Student: Stoney's formula, κ = 6σt(1 − ν)/(Eh²), contains no film modulus. Why should the stiffness of a tungsten film on a glass wafer drop out?

Lecturer: Because σ is the stress the film carries after the wafer has bent. Take a free, initially flat and stress-free wafer, isotropic and linear elastic, with thickness h, Young's modulus E and Poisson ratio ν. The film has thickness t ≪ h and uniform equibiaxial stress σ. Slopes are small and edges are left out. Tension is positive; κ > 0 means concave on the film side. The film pulls with force per length f = σt, placed at height z = h/2 above the wafer's mid-plane.

Student: That wafer is still a continuum. Can you do it with fewer parts?

Lecturer: With two sheets, at z = ±a, where a = h/(2√3). Each has thickness h/2 and the wafer's biaxial modulus M = E/(1 − ν). A shear-rigid core without in-plane stiffness joins them, so the equibiaxial strain is ε(z) = ε₀ − κz.

Student: That spacing looks rigged.

Lecturer: It is chosen to match the energy. The plate stores M∫ε²dz per area, from −h/2 to h/2, which is M(hε₀² + h³κ²/12). The sheets store (Mh/2)(ε₊² + ε₋²), the same expression for every ε₀ and κ. Now balance force and moment:

N₊ + N₋ + f = 0
a(N₊ − N₋) + fh/2 = 0

Hence N± = −f(1 ± √3)/2. Dividing by Mh/2 gives ε± = −f(1 ± √3)/(Mh), and

κ = (ε₋ − ε₊)/(2a) = 6f/(Mh²) = 6σt(1 − ν)/(Eh²).

Student: Numbers, please.

Lecturer: Let t = 200 nm, σ = 1 GPa and h = 0.5 mm. For a model glass, assume E = 60 GPa and ν = 0.2. Then f = 200 N/m, N₊ = −273 N/m and N₋ = 73.2 N/m. The curvature is 0.0640 m⁻¹, a radius of 15.6 m.

Student: Suppose I know the stress σ₀ while the wafer is held flat and unstrained. Release relaxes it, so stiffness matters after all.

Lecturer: It matters for getting σ from σ₀. On release the film strain changes by ε(h/2) = −4f/(Mh). With film biaxial modulus B, σ₀ = σ[1 + 4Bt/(Mh)]. Assume a (001) film with compiled bulk constants (Blaschke), C₁₁ = 522.39 GPa and C₁₂ = 204.37 GPa. Zero normal stress gives B = C₁₁ + C₁₂ − 2C₁₂²/C₁₁ = 567 GPa, so σ₀ = 1.012 GPa in this model.

Student: And if the film's thickness isn't collapsed onto the surface?

Lecturer: Let σ be its mean stress after bending, with uniform mismatch strain. Moments about the wafer's mid-plane give

σt(h + t)/2 − Bκt³/12 = Mκh³/12,

so κ = 6σt(h + t)/(Mh³ + Bt³). Its ratio to the two-sheet result is

(1 + t/h)/[1 + (B/M)(t/h)³],

which tends to 1 as t/h → 0 at fixed B/M. Here the two differ by 0.040 %. The two-sheet model therefore reproduces the general thin-film limit, and at given σ that limit contains no B.

How thick must the film be before its stiffness shows in the curvature at given σ? The plot shows the ratio above against t/h, with B/M held at 7.56 for tungsten on the model glass and at 1 for comparison. Both curves leave the two-sheet value together, still only 0.66 % apart at t/h = 1/10, and then separate as the stiffer film bends the wafer less.

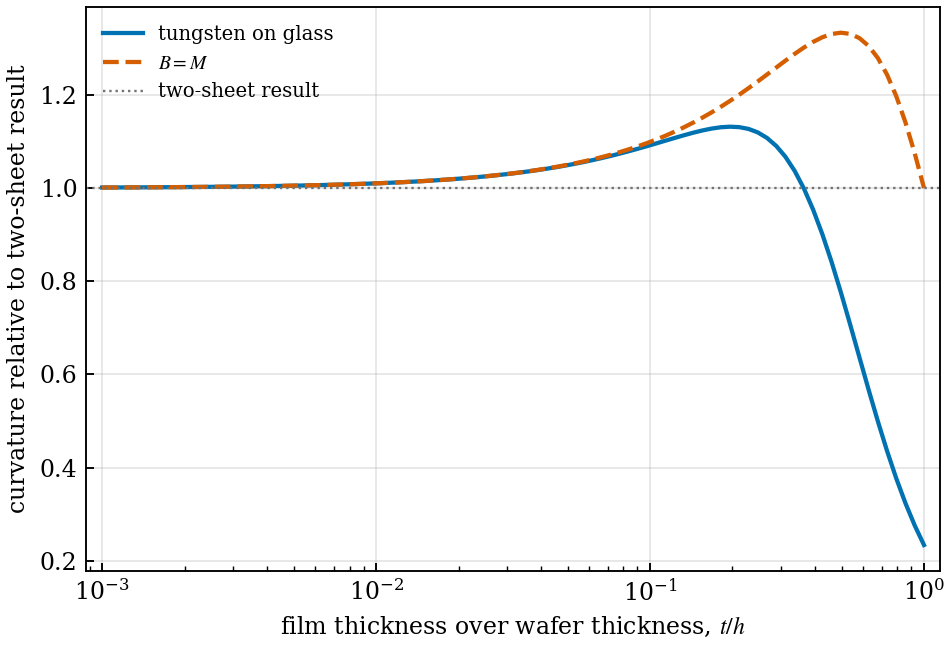

